You compared the curves vertically, at the same $t$. The molecule fixes $\Delta/K$, and $t$ is what you want from it, so the error is the horizontal gap: enter at a height and move sideways.

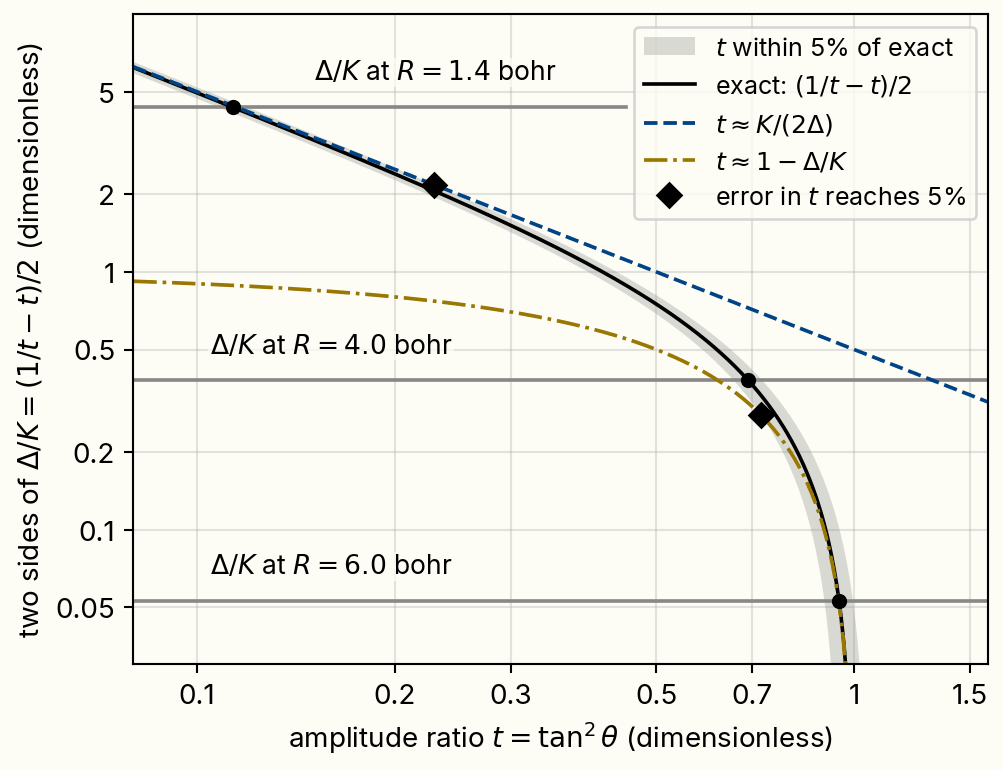

Here $t$ is the size of the $|uu\rangle$ amplitude relative to $|gg\rangle$ in the lowest even singlet of H₂, with both electrons in the odd orbital $u$ or both in the even orbital $g$. $\Delta$ is half the energy difference of these configurations, and $K$ is the exchange integral that couples them.

Try the line for 4.0 bohr. It meets the olive curve at $t\approx1-0.38=0.62$, outside the grey band. Now read $t$ at the black dot on the same line and compare: the simple formula is about 10% too low. Your vertical comparison at that dot would have given 18%, because the olive curve is steep there: it drops by 18% as $t$ goes from 0.62 to the dot's 0.69.

The diamonds mark where each formula leaves the band:

- **$t\approx K/(2\Delta)$** is within 5% for $\Delta/K\gtrsim2.2$. It errs high, by a fraction $t^2/(1-t^2)$ with the exact $t$ inserted.
- **$t\approx1-\Delta/K$** is within 5% for $0\le\Delta/K\lesssim0.28$. It errs low, by about $(\Delta/K)^2/2$ in $t$ itself.

Between those limits, use the full root, which costs one square root:

$$t=\sqrt{1+(\Delta/K)^2}-\Delta/K.$$

Your vertical test gives the same first limit, since the blue curve falls exactly as $1/t$: from any black point, it lies the same factor away upwards as sideways. It would, however, have cut the second range to $\Delta/K\lesssim0.10$, discarding many cases where the formula works.

The limits in $\Delta/K$ are pure algebra. The heights of the three bond-length lines are not: they come from the minimal STO-3G basis and aren't converged, so don't turn the limits into bond lengths for real H₂.